# Reading equivalent-core levels from the gold M5N67N67 Auger lines

A grounded gold contact film gives three 4f-derived Auger lines and three photoelectron lines. From their positions we infer how far the 4f levels deepen when the core charge rises by one unit, and how strongly two 4f holes repel each other. The tool is the Chung–Jenkins formula, derived below and then inverted.

## The readings

The values in the table are made for this exercise and rounded to steps of 0.1 eV. Here N6 is the 4f5/2 subshell, N7 is 4f7/2 and M5 is 3d5/2. All electron energies are counted from the Fermi level of the grounded film, so an electron emitted from the Fermi edge by a photon reads $h\nu$.

| Quantity | Symbol | Reading (eV) | Standard deviation (eV) |
|---|---|---|---|
| Photon energy | $h\nu$ | 3000.0 | 0.10 |
| M5 photoelectron line | $P_5$ | 793.9 | 0.10 |
| N6 photoelectron line | $P_6$ | 2912.3 | 0.05 |
| N7 photoelectron line | $P_7$ | 2916.0 | 0.05 |
| M5N6N6 Auger line | $y_{66}$ | 2014.6 | 0.20 |
| M5N6N7 Auger line | $y_{67}$ | 2018.3 | 0.20 |
| M5N7N7 Auger line | $y_{77}$ | 2022.3 | 0.20 |

Each Auger reading is taken as the mean position of the multiplet belonging to one pair of subshells. The seven errors are independent. The standard deviations include rounding, which by itself contributes the rounding step divided by $\sqrt{12}$, or 0.029 eV.

## From level energies to the Auger energy

Let $E_0(N)$ be the ground-state energy of the film with $N$ electrons and $\mu$ its Fermi energy. The film is large enough that removing one or two electrons leaves $\mu$ unchanged. The binding energy $E_j(Z)>0$ is the energy needed to move an electron from level $j$ to the Fermi level, with the other electrons relaxed around the hole. Energy conservation in photoemission reads

$$E_0(N)+h\nu=E_0(N-1)+E_j(Z)+\mu+P_j .$$

Since $E_0(N)-E_0(N-1)=\mu$, this gives $E_j(Z)=h\nu-P_j$.

Let $W_{BC}$ be the energy of a state with holes in B and C, both removed electrons being placed at the Fermi level. For an Auger electron with energy $K_{ABC}$ above the Fermi level,

$$E_0(N-1)+E_A(Z)=E_0(N-2)+W_{BC}+\mu+K_{ABC},$$

so that

$$K_{ABC}=E_A(Z)-W_{BC}.$$

This step takes the A hole to be relaxed before it decays.

## The equivalent-core step

The two holes can be created in either order. If B is emptied first, the second removal takes place in the presence of the B hole. The equivalent-core approximation replaces that hole by one extra unit of nuclear charge. The second electron then has the binding energy $E_C(Z+1)$ of a mercury atom embedded in gold, again counted from the Fermi level. The two orders give

$$W_1=E_B(Z)+E_C(Z+1),\qquad W_2=E_C(Z)+E_B(Z+1).$$

Define the deepening of a level as $s_j=E_j(Z+1)-E_j(Z)$. Then $W_1-W_2=s_C-s_B$. The energy of a two-hole state cannot depend on the order of creation, so for $s_B\ne s_C$ the approximation has introduced an inconsistency.

To remove it, take the weighted mean $\lambda W_1+(1-\lambda)W_2$ and require the same value after the labels B and C are exchanged. The condition is

$$(2\lambda-1)(s_C-s_B)=0,$$

which gives $\lambda=1/2$. The result is the Chung–Jenkins formula:

$$K_{ABC}=E_A(Z)-\frac{E_B(Z)+E_B(Z+1)}{2}-\frac{E_C(Z)+E_C(Z+1)}{2}.$$

The effective hole–hole energy is the excess of $W_{BC}$ over the two separate binding energies:

$$U_{BC}=W_{BC}-E_B(Z)-E_C(Z)=\frac{s_B+s_C}{2}.$$

## What the model says about three lines

Write $k_{66}$, $k_{67}$ and $k_{77}$ for the model's line positions, and $E_M$, $E_6$, $E_7$ for the gold binding energies. Then

$$k_{66}=E_M-2E_6-s_6,\qquad k_{77}=E_M-2E_7-s_7,$$

$$k_{67}=E_M-E_6-E_7-\frac{s_6+s_7}{2}=\frac{k_{66}+k_{77}}{2}.$$

The middle line must lie halfway between the outer two. This prediction contains no binding energy, so it can be tested with the Auger readings alone. The closure error is

$$r=y_{67}-\frac{y_{66}+y_{77}}{2},\qquad \sigma_r=\sqrt{\tfrac32}\,\sigma_K,$$

where $\sigma_K$ is the standard deviation of one Auger reading. The data give $r=$ -0.15 eV with $\sigma_r=$ 0.24 eV. The magnitude of $r$ is below one standard deviation, so the readings are compatible with the halfway rule.

## Inverting the model

There are two unknown deepenings and three Auger readings. For any photoelectron readings, suitable $s_6$ and $s_7$ can produce any pair $k_{66},k_{77}$. The least-squares fit therefore leaves the photon energy and photoelectron readings unchanged and minimises

$$(y_{66}-k_{66})^2+\left(y_{67}-\frac{k_{66}+k_{77}}{2}\right)^2+(y_{77}-k_{77})^2 .$$

Let $\rho$ be the middle residual at the minimum. Setting the two derivatives to zero gives $k_{66}=y_{66}+\rho/2$ and $k_{77}=y_{77}+\rho/2$. Inserting these in the definition of $\rho$ gives $\rho=r-\rho/2$, hence $\rho=2r/3$ and

$$k_{66}=y_{66}+\frac r3,\qquad k_{77}=y_{77}+\frac r3 .$$

The fitted positions are 2014.55 eV and 2022.25 eV. The gold binding energies from the photoelectron lines are $E_M=$ 2206.1 eV, $E_6=$ 87.7 eV and $E_7=$ 84.0 eV. The deepenings follow from

$$s_j=E_M-2E_j-k_{jj}=-h\nu-P_5+2P_j-k_{jj},\qquad j=6,7.$$

## How errors carry through

Let $\sigma_h$, $\sigma_5$ and $\sigma_f$ be the standard deviations of the photon energy, the M5 line and each 4f line. The fitted Auger positions are linear in the readings:

$$k_{66}=\tfrac56y_{66}+\tfrac13y_{67}-\tfrac16y_{77},\qquad k_{77}=-\tfrac16y_{66}+\tfrac13y_{67}+\tfrac56y_{77}.$$

Squaring and adding the coefficients gives a variance of $5\sigma_K^2/6$ for each. Multiplying matching coefficients gives a covariance of $-\sigma_K^2/6$. With the coefficients of the other readings in $s_j$,

$$\sigma^2(s_6)=\sigma^2(s_7)=\sigma_h^2+\sigma_5^2+4\sigma_f^2+\tfrac56\sigma_K^2,$$

$$\mathrm{cov}(s_6,s_7)=\sigma_h^2+\sigma_5^2-\tfrac16\sigma_K^2 .$$

**The 4f lines count double.** An error in $P_j$ enters $s_j$ with a factor of 2, because two 4f electrons are removed.

**The photon energy is shared.** It raises $E_M$ once and lowers $-2E_j$ twice, so its net coefficient is $-1$. Treating the binding energies as independent would replace $\sigma_h^2$ by $5\sigma_h^2$. The quoted error of $s_7$ would then be 0.32 eV instead of 0.25 eV.

For the mixed pair, $U_{67}=(s_6+s_7)/2$, and the covariance must be kept:

$$\sigma^2(U_{67})=\sigma_h^2+\sigma_5^2+2\sigma_f^2+\tfrac13\sigma_K^2 .$$

The equivalent-core level follows by adding $E_j=h\nu-P_j$ to $s_j$:

$$E_j(Z+1)=P_j-P_5-k_{jj},\qquad \sigma^2\big(E_j(Z+1)\big)=\sigma_5^2+\sigma_f^2+\tfrac56\sigma_K^2 .$$

The photon energy has cancelled.

## Inferred parameters

| Parameter | Value (eV) | Standard deviation (eV) |
|---|---|---|
| $s_6=U_{66}$ | 16.15 | 0.25 |
| $s_7=U_{77}$ | 15.85 | 0.25 |
| $U_{67}$ | 16.00 | 0.20 |
| $E_6(Z+1)$ | 103.85 | 0.21 |
| $E_7(Z+1)$ | 99.85 | 0.21 |

These are model parameters inferred from the exercise readings.

The difference $s_6-s_7$ is the increase in the 4f spin–orbit splitting from $Z$ to $Z+1$. Its variance is $8\sigma_f^2+2\sigma_K^2$, since the photon energy and the M5 line drop out. The result is 0.30 eV with a standard deviation of 0.32 eV. It lies within two standard deviations of zero, so these readings do not establish an increase at that level.

The Auger readings supply more than half of the variance of $s_7$. If their errors were reduced towards zero with the other errors unchanged, the standard deviation of $s_7$ would approach $\sqrt{\sigma_h^2+\sigma_5^2+4\sigma_f^2}=$ 0.17 eV.

$\sigma_K$, the standard deviation of one Auger reading, is varied in the plot, with $\sigma_h=$ 0.10 eV, $\sigma_5=$ 0.10 eV and $\sigma_f=$ 0.05 eV held fixed. The curve for $s_7$ levels off at its limit as $\sigma_K$ goes to zero, while the curve for $U_{67}$ rises more slowly with $\sigma_K$. The difference $s_6-s_7$ is better determined than $s_7$ at small $\sigma_K$, but at the present $\sigma_K=$ 0.20 eV it is the least certain of the three.

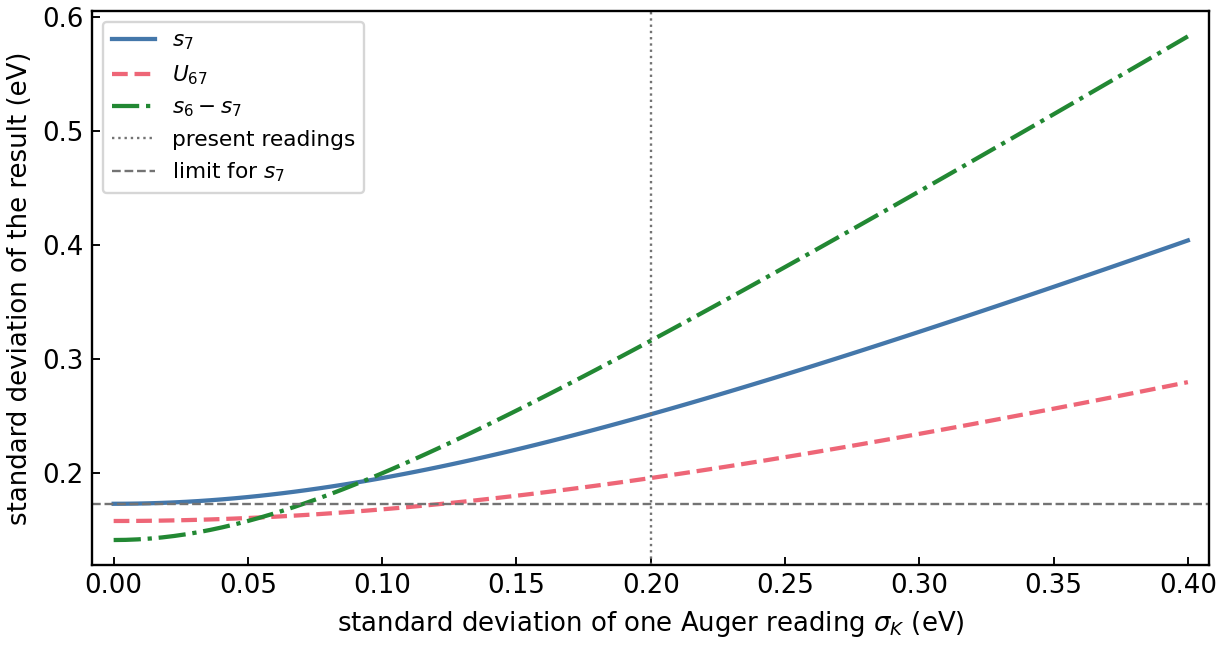

## What the inversion can and cannot separate

Suppose a hole acts as a fraction $\theta$ of an added unit charge, and the level shift is proportional to that charge. Each $s_j$ in the line positions is then replaced by $\theta s_j$. The six line positions and the photon energy fix the products $\theta s_6$ and $\theta s_7$, but not $\theta$ itself. Identifying the inferred levels with those of embedded mercury therefore rests on the premise $\theta=1$. The halfway rule holds for every $\theta$ and cannot test this premise.

## Keeping the energy reference consistent

Let every electron reading be too high by the same amount $\delta$. The change in $s_j$ is $-\delta+2\delta-\delta=0$. A common offset of the electron-energy scale therefore leaves the hole–hole energy unchanged.

A mixed reference does not cancel. For a (111)-oriented film, the compiled work function is $\phi=$ 5.33 eV (Patra, 2017). Auger energies counted from the vacuum level just outside this surface are lower by $\phi$ than those counted from the Fermi level. Combining them with Fermi-level binding energies raises each inferred $s_j$ by $\phi$. With the present readings, $s_7$ would appear as 21.18 eV. Adding $\phi$ to the vacuum-referenced Auger energies before the inversion restores 15.85 eV.

## A correction to work through

**Problem.** A recalibration raises the photon energy by 0.2 eV and leaves all electron readings unchanged. Find the new $s_7$ and $E_7(Z+1)$.

**Solution.** The coefficient of $h\nu$ in $s_7$ is $-1$, so $s_7$ falls to 15.65 eV. The gold level $E_7(Z)$ rises by the same amount that $s_7$ falls. Their sum $E_7(Z+1)$ stays at 99.85 eV.